THE IMPACT PARAMETER BESIDE A VIBRATING ATOMIC ROW

Lecturer: A row of lattice atoms lies along z, and an ion travels parallel to it. Extend the ion's path as a straight, undeflected line, and call its distance from the static row d. The impact parameter p is the distance of that line from one displaced atom. We want the probability density f(p).

Student: An atom moves in three directions. Which of them count?

Lecturer: The two transverse ones, x and y. A shift along z slides the atom parallel to the ion's line and leaves p unchanged. These are the premises:

(a) The transverse displacements X and Y are independent Gaussians with mean zero and variance u² each. So u² is a one-dimensional variance, and the mean square transverse displacement is 2u².
(b) The atom stands still while the ion passes.
(c) The ion's line is parallel to the row, at a given d.

PROBLEM 1. AN ION ON THE ROW

Let d = 0. Find the density of p, the probability that p < b, and a rule for drawing p in a trajectory calculation.

Solution

Lecturer: Per unit area of the transverse plane, the atom's probability density is

ρ(X, Y) = 1/(2πu²) · exp[−(X² + Y²)/(2u²)].

With the ion at the origin, p² = X² + Y². The ring between p and p + dp has the area 2πp dp, and ρ is constant on it. Therefore

f(p) = (p/u²) exp[−p²/(2u²)].

Student: The atom's most probable position is the row itself. Why does f vanish at p = 0?

Lecturer: The density per unit area, ρ, peaks on the row. The density per unit of p carries the ring's circumference as well, and that goes to zero with p. The derivative is

f′(p) = (1/u²)(1 − p²/u²) exp[−p²/(2u²)],

so f peaks at p = u.

Student: And the probability of a close pass?

Lecturer: Integrate f from 0 to b. The integrand is the derivative of −exp[−p²/(2u²)], which gives

P(p < b) = 1 − exp[−b²/(2u²)].

For the drawing rule, set this probability equal to a random number q, uniform on 0 ≤ q < 1, and solve for the impact parameter:

p = u √[−2 ln(1 − q)].

At q = 1/2 this is the median, p = u √(2 ln 2).

PROBLEM 2. AN ION BESIDE THE ROW

Now let the ion pass at any d ≥ 0. Find f(p).

Solution

Student: Can't I take p as d plus one Gaussian displacement?

Lecturer: Test that with the mean square. The ion sits at (d, 0), so

p² = (X − d)² + Y².

The cross term averages to zero, and the mean of p² is d² + 2u². Your proposal gives d² + u², because it leaves out the displacement Y.

Student: Then how do I get the whole density?

Lecturer: Use polar coordinates centred on the ion. An atom at distance p and angle θ has

X = d + p cos θ, Y = p sin θ,
X² + Y² = p² + d² + 2pd cos θ.

The area element is p dp dθ. Integrate ρ over the angle:

f(p) = p/(2πu²) · exp[−(p² + d²)/(2u²)] · ∫ exp[−(pd/u²) cos θ] dθ, with θ from 0 to 2π.

The modified Bessel function of order zero is

I₀(s) = (1/2π) ∫ exp(s cos θ) dθ, with θ from 0 to 2π.

Student: Your exponent has a minus sign in front of the cosine, and this definition has none.

Lecturer: Shift θ by π. The cosine changes sign, and the integral still covers one full period. So I₀(−s) = I₀(s), and

f(p) = (p/u²) exp[−(p² + d²)/(2u²)] I₀(pd/u²).

At d = 0 we have I₀(0) = 1, and the density of Problem 1 returns. The rings around the ion cover the whole plane, so f integrates to 1.

Student: How would I draw p from this? I can't invert that integral by hand.

Lecturer: You can draw the atom instead. Take two independent Gaussian numbers X and Y of variance u², and form p = √[(X − d)² + Y²]. By the derivation above, p then has the density f.

PROBLEM 3. CLOSE PASSES, AND WHAT HEAT DOES TO THEM

Call the pass close if p < b, and write P(b, d) for its probability. Find its form for small b, and decide whether a larger u makes close passes more or less probable.

Solution

Lecturer: The general expression is the integral of f:

P(b, d) = ∫ f(p) dp, with p from 0 to b.

In the plane, this is the probability that the atom lies in a disc of radius b around the ion. Let b ≤ d. Every point of the disc is between d − b and d + b from the row, so ρ lies between its values at those two distances. The disc's area is πb². Multiplying gives the bounds

b²/(2u²) · exp[−(d + b)²/(2u²)] ≤ P(b, d) ≤ b²/(2u²) · exp[−(d − b)²/(2u²)].

As b → 0 at fixed d > 0, both exponentials approach the same value. To leading order in b,

P(b, d) ≈ b²/(2u²) · exp[−d²/(2u²)].

At d = 0, the expansion of the result of Problem 1 gives the same form.

Student: A hotter row is a fuzzier row. Shouldn't that make close passes more probable everywhere?

Lecturer: Differentiate the small-b form with respect to w = u²:

dP/dw = b²/(2w²) · exp[−d²/(2w)] · [d²/(2w) − 1].

The sign is that of the last bracket. If d² > 2u², a larger u raises the probability. If d² < 2u², it lowers it.

Student: Why would it ever fall?

Lecturer: The total probability of finding the atom somewhere is 1. A wider Gaussian has a lower centre and higher flanks. An ion on the row meets the lowered centre, and an ion with d² > 2u² meets the raised flank.

PROBLEM 4. A UNIFORM BEAM

Ions pass one isolated row with a uniform number n per unit transverse area. How many close passes does one atom receive on average? Then remove the ions with d < r and repeat the question for small b.

Solution

Lecturer: Write f(p; d) for the density at a given d. The exponential and the Bessel function are both symmetric in p and d, so

d · f(p; d) = p · f(d; p).

The ring between d and d + dd carries 2πd n dd ions. Summed over all rings, the number of passes per unit of p is

n ∫ 2πd f(p; d) dd = 2πp n ∫ f(d; p) dd = 2πp n, with d from 0 to ∞.

The last integral equals 1 because it is the normalised density with the two letters exchanged. Integrating over p from 0 to b gives n πb² close passes per atom.

Student: There's no u left. So what is the thermal average good for?

Lecturer: The u cancels because the beam is uniform. Now remove the ions with d < r. By the small-b form of Problem 3, the removed ions would have contributed

n ∫ 2πd · b²/(2u²) · exp[−d²/(2u²)] dd = n πb² {1 − exp[−r²/(2u²)]}, with d from 0 to r.

Subtract this from n πb². To leading order in b, the remaining beam makes

n πb² exp[−r²/(2u²)]

close passes per atom, and this number rises with u.

Student: So heat moves the close passes outward, and the sum over a uniform beam stays the same?

Lecturer: Yes. What the ions inside r lose, the ions outside r gain.

PROBLEM 5. THE VARIANCE IN SILICON

Find u for silicon at temperature T from its Debye temperature Θ.

Solution

Lecturer: Treat the crystal as harmonic and in thermal equilibrium. By Bloch's theorem for harmonic systems, the atomic displacements are then Gaussian. In the diamond structure each site has tetrahedral symmetry, which makes the variance the same in every direction. Gaussian components without correlation are independent, so premise (a) follows.

Student: And nothing in u² refers to ⟨100⟩?

Lecturer: Nothing does. The direction of the row selects the transverse plane, and an isotropic variance is the same in each such plane.

Now take one normal mode of angular frequency ω, with mass-weighted coordinate Q. At mean occupation ν, its mean square is (ħ/ω)(ν + 1/2). The thermal average over the levels turns this into

mean of Q² = ħ/(2ω) · coth[ħω/(2kB T)].

A crystal of N equivalent atoms of mass M has 3N displacement components and 3N modes. The sum of M times all component variances equals the sum of the mean Q². Hence M u² is the average of the mean Q² over the modes.

Student: That average needs the whole spectrum.

Lecturer: We take the Debye spectrum as a premise. The fraction of modes per unit ω is 3ω²/ωD³ up to the cutoff ωD = kB Θ/ħ. Then

u² = 3ħ/(2M ωD³) · ∫ ω coth[ħω/(2kB T)] dω, with ω from 0 to ωD.

Substitute t = ħω/(kB T) and y = Θ/T:

u² = 3ħ²/(2M kB Θ y²) · ∫ t coth(t/2) dt, with t from 0 to y.

Student: Does this agree with classical equipartition?

Lecturer: For T much larger than Θ, y is small and coth(t/2) approaches 2/t. The integral approaches 2y, which gives

u² → 3ħ²T/(M kB Θ²) = 3kB T/(M ωD²).

Equipartition gives each mode the mean Q² = kB T/ω². The Debye average of 1/ω² is 3/ωD², so the two results agree.

For silicon, take M = 28.085 amu and the compiled value Θ = 645 K (Råsander 2015), held fixed as T changes. The formula gives

u = 0.0648 Å at 300 K,
u = 0.0945 Å at 700 K.

PROBLEM 6. P⁺ ALONG A SILICON ⟨100⟩ ROW

A P⁺ ion of 50 keV travels along a ⟨100⟩ row during an implant at 700 K. Call a pass close if p < 0.05 Å. Find the probability of a close pass on the row and at d = 0.2 Å, and compare both with a row at 300 K.

Solution

Student: First justify premise (b). These atoms are hot, and you freeze them.

Lecturer: Take an assumed interaction length ℓ = 1 Å along the path. The ion's mass is 30.974 amu, and its speed v = √(2E/m) is 558 km/s. During the time ℓ/v, a mode advances its phase by at most ωD ℓ/v = 0.0151 rad. For a classical oscillation, the displacement then changes by at most this fraction of the mode's amplitude. We neglect that change.

Student: And the charge of P⁺?

Lecturer: It doesn't appear in f(p), which contains p, d and u. The charge belongs to the force law, which turns a drawn p into a deflection.

On the row, use P = 1 − exp[−b²/(2u²)]. Beside it, set s = p/u and integrate

P(b, d) = ∫ s exp[−(s² + d²/u²)/2] I₀(s d/u) ds, with s from 0 to b/u.

The probabilities of a close pass with one atom are:

Row at 300 K: 0.258 for d = 0, and 0.00406 for d = 0.2 Å
Row at 700 K: 0.131 for d = 0, and 0.0161 for d = 0.2 Å

Student: So the hot row is safer for the ion that runs straight along it?

Lecturer: For this threshold, yes. On the row, the probability at 700 K is 0.507 times the value at 300 K. At d = 0.2 Å, it is 3.98 times the value at 300 K. This is the change of sign from Problem 3: at 700 K, √2 · u is 0.134 Å, which is smaller than this d.

At which distances d does the hotter row make a close pass less probable, and at which more probable? The plot shows P(b, d) for one atom against d at 300 K and 700 K, with b = 0.05 Å held fixed and a logarithmic vertical scale. The curve for 700 K starts below the other on the row, crosses it before d = 0.2 Å, and stays above it over the rest of the plotted range.

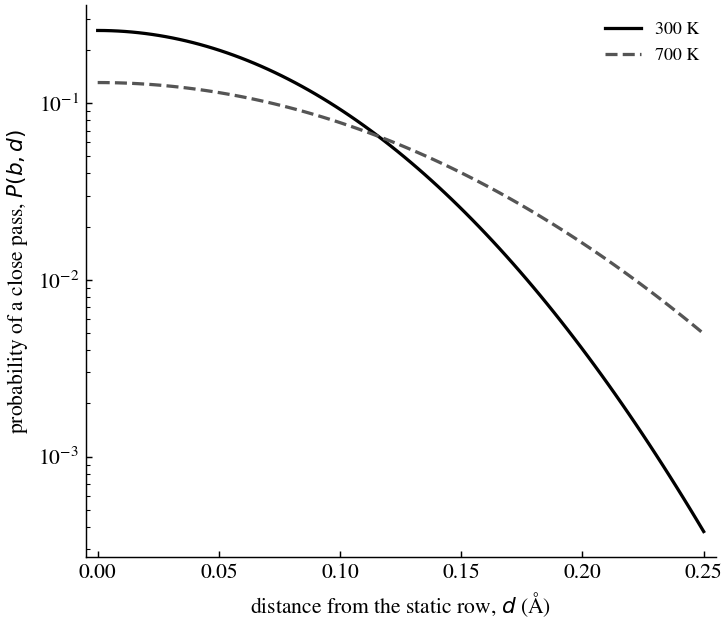

Student: What would a static row have given?

Lecturer: With u = 0, p equals d. The probability would be 1 on the row. At d = 0.2 Å it would be 0, since d exceeds b. For the hot row, the median impact parameter of the ion on the row is u √(2 ln 2) = 0.111 Å.

Student: The ion passes many atoms, though, and neighbours vibrate together. May I add up the probabilities?

Lecturer: For the mean count, yes. The mean of a sum is the sum of the means, with or without correlation. Suppose the ion stays at d = 0.2 Å while it passes 100 atoms. The mean number of close passes is then 100 times P(b, d), which is 1.61 at 700 K and 0.406 at 300 K.

Student: And the probability of getting through without any close pass?

Lecturer: That one does need the correlations. If you add the premise that the displacements of different atoms are independent, the probabilities of a wide pass multiply. For 100 atoms at 700 K you get

[1 − P(b, d)]^100 = 0.196.

Student: So in a trajectory calculation I use the local d at each atom, draw X and Y with the u of the wafer temperature, and compute p?

Lecturer: Yes. Under premises (a) to (c), each p drawn that way follows

f(p) = (p/u²) exp[−(p² + d²)/(2u²)] I₀(pd/u²).